# Frequency moments and zero-point energy from the heat capacity

**What I want.** A harmonic crystal of $N$ atoms has $3N$ modes of angular frequency $\omega_j$. I write each frequency as a temperature, $\theta=\hbar\omega/k$, and use the density $g(\theta)$ normalised to one, with averages $\langle f\rangle=\int f(\theta)\,g(\theta)\,d\theta$. $C$ is the lattice heat capacity at constant volume, and $c=C/3Nk$. The claims are

$$I_n\equiv\int_0^\infty \frac{C}{3Nk}\,\frac{dT}{T^{1+n}}=\Gamma(n+2)\,\zeta(n+1)\,\langle\theta^{-n}\rangle ,\qquad 0<n<3,$$

$$\int_0^\infty(3Nk-C)\,dT=\frac{3Nk\langle\theta\rangle}{2}=\sum_j\frac{\hbar\omega_j}{2}.$$

The left sides contain the heat capacity and the number of atoms, and no spectrum. For germanium I want $n=1$ and $n=2$, because they fix the mean-square displacement at its cold and hot ends.

**Premises for both routes.** The crystal is large, so I treat the spectrum as a distribution $g$, which may contain steps and sharp lines. It is bounded above in frequency, and $g\propto\theta^2$ as $\theta\to0$. Each mode is a quantum oscillator in thermal equilibrium, with mean energy

$$k\,\varepsilon(T)=\frac{k\theta}{2}\coth\frac{\theta}{2T}.$$

Its heat capacity divided by $k$ is

$$e(T)=\frac{d\varepsilon}{dT}=\left(\frac{x/2}{\sinh(x/2)}\right)^2=\frac{x^2e^x}{(e^x-1)^2},\qquad x=\frac{\theta}{T},$$

and $c=\langle e\rangle$. Since $\sinh y\ge y$ for $y\ge0$, I have $0\le e\le1$. The ratio $y/\sinh y$ falls as $y$ grows, so $e$ rises with $T$.

## Route 1: one mode at a time, with the Bose series

**The moments.** I keep $\theta$ fixed and change the variable from $T$ to $x=\theta/T$. Then $dT/T=-dx/x$ and $T^{-n}=\theta^{-n}x^n$, so

$$\int_0^\infty e\,\frac{dT}{T^{1+n}}=\theta^{-n}\int_0^\infty\frac{x^{n+1}e^x}{(e^x-1)^2}\,dx .$$

The factor $e^x/(e^x-1)^2$ is the derivative of $-1/(e^x-1)$. I integrate by parts. The boundary term $x^{n+1}/(e^x-1)$ behaves as $x^n$ at the lower end and decays exponentially at the upper one, so it drops out for $n>0$. What remains is

$$(n+1)\int_0^\infty\frac{x^n}{e^x-1}\,dx=(n+1)\sum_{m=1}^\infty\int_0^\infty x^ne^{-mx}\,dx=(n+1)\,\Gamma(n+1)\sum_{m=1}^\infty\frac1{m^{n+1}} .$$

The terms are positive, which permits the exchange of sum and integral. The right side is $\Gamma(n+2)\zeta(n+1)$.

Now I average over $g$. The integrand $e\,g\,T^{-1-n}$ is nonnegative, so Tonelli's theorem lets me exchange the $\theta$ and $T$ integrals, and the first claim follows. The average $\langle\theta^{-n}\rangle$ has the integrand $\theta^{2-n}$ near zero, which is integrable for $n<3$. This sets the upper limit on $n$. The lower limit comes from the hot end, where $c\to1$ and $T^{-1-n}$ is integrable for $n>0$.

**The zero-point energy.** With the same substitution, $dT=-\theta\,dx/x^2$ and

$$\int_0^\infty(1-e)\,dT=\theta\int_0^\infty\left[\frac1{x^2}-\frac{e^x}{(e^x-1)^2}\right]dx=\theta\left[-\frac1x+\frac1{e^x-1}\right]_0^\infty .$$

Near zero, $1/(e^x-1)=1/x-1/2+O(x)$, so the bracket starts at $-1/2$ and ends at $0$. The integral is $\theta/2$. Since $1-e\ge0$, I may again exchange the integrals. Averaging and multiplying by $3Nk$ gives the second claim.

## Route 2: from the classical limit, with partial fractions

Here I avoid the Bose series. I start from the deviation from equipartition and reach the moments by analytic continuation.

**Splitting off the classical energy.** The partial-fraction expansion

$$\coth y=\frac1y+\sum_{m=1}^\infty\frac{2y}{y^2+\pi^2m^2}$$

with $y=\theta/2T$ gives

$$\varepsilon(T)=T+w(T),\qquad w(T)=\sum_{m=1}^\infty\frac{2T\theta^2}{\theta^2+4\pi^2m^2T^2}.$$

Thus $1-e=-dw/dT$. From the closed form of $\varepsilon$, $w\to\theta/2$ as $T\to0$. Dropping $\theta^2$ in the denominators and using $\zeta(2)=\pi^2/6$ gives $0\le w\le\theta^2/12T$.

**A Mellin transform of the deviation.** I define

$$J(s)=\int_0^\infty(1-e)\,T^{s-1}\,dT,\qquad 0<\mathrm{Re}\,s<2 .$$

It converges because $1-e\to1$ at the cold end and falls as $T^{-2}$ at the hot end. For real $1<s<2$ I integrate by parts. The boundary term $wT^{s-1}$ vanishes at both ends, so

$$J(s)=(s-1)\int_0^\infty w\,T^{s-2}\,dT=(s-1)\sum_{m=1}^\infty\int_0^\infty\frac{2\theta^2\,T^{s-1}}{\theta^2+4\pi^2m^2T^2}\,dT .$$

The terms are positive, so the exchange is allowed. I put $T=\theta y/2\pi m$ and use $\int_0^\infty y^{s-1}/(1+y^2)\,dy=\pi/[2\sin(\pi s/2)]$:

$$J(s)=\theta^s\,\frac{\pi\,(s-1)\,\zeta(s)}{(2\pi)^s\sin(\pi s/2)} .$$

**The zero-point energy as a point of this function.** Both sides are analytic in the strip $0<\mathrm{Re}\,s<2$, since $(s-1)\zeta(s)$ has no pole. The formula therefore holds in the whole strip. At $s=1$, $(s-1)\zeta(s)\to1$, and

$$J(1)=\int_0^\infty(1-e)\,dT=\frac{\pi\theta}{2\pi}=\frac\theta2 .$$

**Continuation to the moments.** I choose any $T_0>0$ and split the integral:

$$J(s)=\frac{T_0^s}{s}-\int_0^{T_0}e\,T^{s-1}\,dT+\int_{T_0}^\infty(1-e)\,T^{s-1}\,dT .$$

For one mode, $e$ is exponentially small at the cold end, so the first integral converges for every $s$. The second converges for $\mathrm{Re}\,s<2$. This expression continues $J$ to the left half-plane, with a simple pole at $s=0$. For $\mathrm{Re}\,s<0$ I can write $T_0^s/s=-\int_{T_0}^\infty T^{s-1}dT$. The constant parts then cancel:

$$J(s)=-\int_0^\infty e\,T^{s-1}\,dT,\qquad \mathrm{Re}\,s<0 .$$

With $s=-n$ the closed form becomes

$$\int_0^\infty e\,\frac{dT}{T^{1+n}}=-\theta^{-n}\,\frac{\pi\,(n+1)\,(2\pi)^n\,\zeta(-n)}{\sin(\pi n/2)} .$$

At even $n$ the right side is taken as a limit. Riemann's functional equation reads

$$\zeta(-n)=-\frac{\sin(\pi n/2)}{\pi\,(2\pi)^n}\,\Gamma(n+1)\,\zeta(n+1).$$

Inserting it leaves $\Gamma(n+2)\zeta(n+1)\theta^{-n}$. The average over $g$ then gives both claims for the crystal, under the stated conditions on $g$.

This route also shows how the two results belong together. The zero-point energy is the case $n=-1$ of the continued moment formula, with $1-c$ in place of $c$ and the sign reversed.

## What each route assumes

- **Both routes:** harmonic modes with temperature-independent frequencies, thermal equilibrium, and a known $N$. For the moments, $g\propto\theta^2$ at low frequency secures the full range $0<n<3$. The zero-point result needs a finite $\langle\theta\rangle$, which the bounded spectrum supplies.
- **Route 1:** $n>0$ from the start, and the geometric series of the Bose factor. The zero-point integral is a separate calculation with its own antiderivative.
- **Route 2:** the partial fractions of $\coth$, analyticity in $s$, and the functional equation of $\zeta$. One function of $s$ then supplies both results.

A reading that contains more than the harmonic lattice part has to be corrected first. An added term proportional to $T$ in $c$, for example, makes the $n=1$ integrand proportional to $1/T$, and the integral diverges at the cold end.

## Mean-square displacement in germanium

**Formula.** I take equal masses $M$ and write the displacements in orthonormal mode vectors, $u_{l\alpha}=M^{-1/2}\sum_j e_j(l\alpha)Q_j$. Half of an oscillator's mean energy is potential energy, so $\langle Q_j^2\rangle=(\hbar/2\omega_j)\coth(\hbar\omega_j/2kT)$. Summing over all atoms $l$ and components $\alpha$ removes the mode vectors. In the diamond structure all atoms are equivalent, and the tetrahedral site makes the three components equal. Each component therefore has

$$\langle u^2\rangle=\frac{\hbar^2}{2Mk}\left\langle\frac1\theta\coth\frac{\theta}{2T}\right\rangle .$$

**Cold end, $n=1$.** Here $\coth\to1$ and $\Gamma(3)\zeta(2)=\pi^2/3$:

$$u_0^2=\frac{\hbar^2}{2Mk}\,\frac{3}{\pi^2}\int_0^\infty\frac{C}{3Nk}\,\frac{dT}{T^2}.$$

**Hot end, $n=2$.** Here $\coth y\to1/y$ and $\Gamma(4)\zeta(3)=6\zeta(3)$:

$$u_{\rm cl}^2(T)=\frac{\hbar^2T}{Mk}\,\frac{1}{6\zeta(3)}\int_0^\infty\frac{C}{3Nk}\,\frac{dT'}{T'^3}.$$

**Between the ends.** From the partial fractions, $1/y\le\coth y\le1/y+y/3$. Hence

$$u_{\rm cl}^2\le\langle u^2\rangle\le u_{\rm cl}^2+\frac{\hbar^2}{12MkT}.$$

The width of this bracket contains the mass and the temperature, and no property of the spectrum. For lower temperatures I use $\max(1,1/y)\le\coth y\le1+1/y$, where the upper bound follows from $e^{2y}-1\ge2y$. Then

$$\max(u_0^2,u_{\rm cl}^2)\le\langle u^2\rangle\le u_0^2+u_{\rm cl}^2 .$$

These two bounds differ by at most a factor of 2, which they reach where $u_{\rm cl}^2=u_0^2$. That happens at $T^*=9\zeta(3)I_1/(\pi^2I_2)$.

**A heat-capacity curve to work on.** I generate $C(T)$ from a model spectrum and then apply the integrals to the curve. The inputs are a Debye temperature $\theta_D$ of 373 K (compiled value, Råsander 2015) and an optical frequency of 300.9 cm⁻¹ at 300 K (compiled value, Ioffe Institute), which is $\theta_O$ = 433 K. The shape of the spectrum is assumed:

- The acoustic half of the modes has $g=3\theta^2/\theta_D^3$ up to $\theta_a=\theta_D/2^{1/3}$ = 296 K.
- The optical half sits at $\theta_O$.

I read $\theta_D$ as the cutoff that a Debye spectrum of all $3N$ modes would have. The results below are the model's. The mass is 72.63 amu.

The direct averages for this spectrum are

$$\langle\theta^{-1}\rangle=\frac{3}{4\theta_a}+\frac1{2\theta_O},\qquad \langle\theta^{-2}\rangle=\frac{3}{2\theta_a^2}+\frac1{2\theta_O^2},\qquad \langle\theta\rangle=\frac{3\theta_a}{8}+\frac{\theta_O}{2}.$$

For the integrals over the curve I use the limit $c=(4\pi^4/5)(T/\theta_D)^3$ below $\theta_D$/50. They reproduce the direct averages:

| quantity | from $C(T)$ | from the spectrum |
|---|---|---|
| $\langle\theta^{-1}\rangle$ in K⁻¹ | 0.003688 | 0.003688 |
| $\langle\theta^{-2}\rangle$ in K⁻² | 1.978 × 10⁻⁵ | 1.978 × 10⁻⁵ |
| $\langle\theta\rangle$ in K | 327.5 | 327.5 |

**Displacements.** The cold end gives $u_0^2$ = 0.00123 Å² per component. At 300 K the hot-end formula gives 0.00396 Å², and the upper bound is 0.00415 Å². The direct thermal average over the model spectrum is 0.00415 Å², inside the bracket. The two end formulas cross at $T^*$ = 93.2 K. The zero-point energy, $3k\langle\theta\rangle/2$ per atom, is 42.3 meV.

How does the mean-square displacement pass from its cold end to its hot end? The plot shows the direct average $\langle u^2\rangle$ per component against temperature, together with $u_0^2$, $u_{\rm cl}^2$ and their sum, for the model spectrum with $\theta_D$ = 373 K, $\theta_O$ = 433 K and $M$ = 72.63 amu held fixed. The average leaves $u_0^2$ on warming and approaches $u_{\rm cl}^2$ from above, and it stays between the larger of the two end formulas, which cross at $T^*$ = 93.2 K, and their sum.

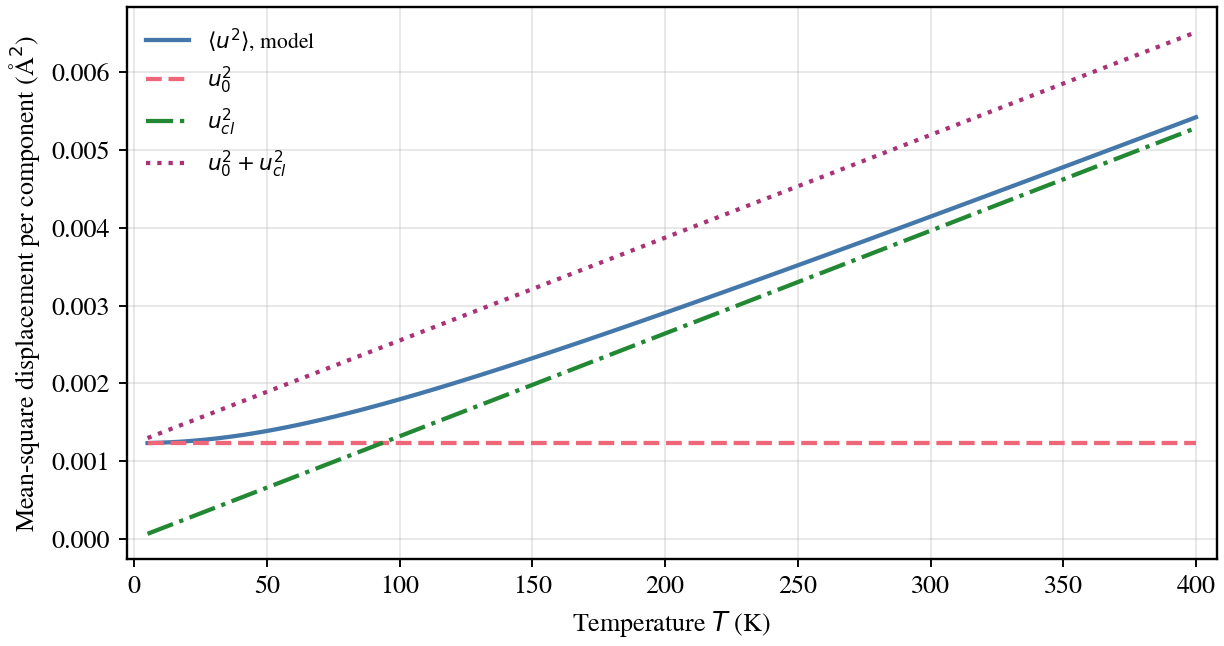

**If the readings stop at $T_m$.** Because $c$ rises with $T$ towards one, the missing part of $I_n$ obeys

$$\frac{c(T_m)}{n\,T_m^n}\le\int_{T_m}^\infty c\,\frac{dT}{T^{1+n}}\le\frac1{n\,T_m^n}.$$

I add the midpoint, so the remaining error is at most $[1-c(T_m)]/(2nT_m^n)$. For $T_m$ = 300 K the model has $c(T_m)$ = 0.898. The error bound is 1.4 % of $I_1$ and 0.20 % of $I_2$, so the hot-end displacement has the tighter bound.

The zero-point integral behaves differently. From $1-e=-dw/dT$, its missing part is $\langle w(T_m)\rangle=\langle(\theta/2)\coth(\theta/2T_m)\rangle-T_m$. In the model this is 19.8 % of the total. The integrand $1-c$ is nonnegative, so a truncated integral gives a lower bound on the zero-point energy.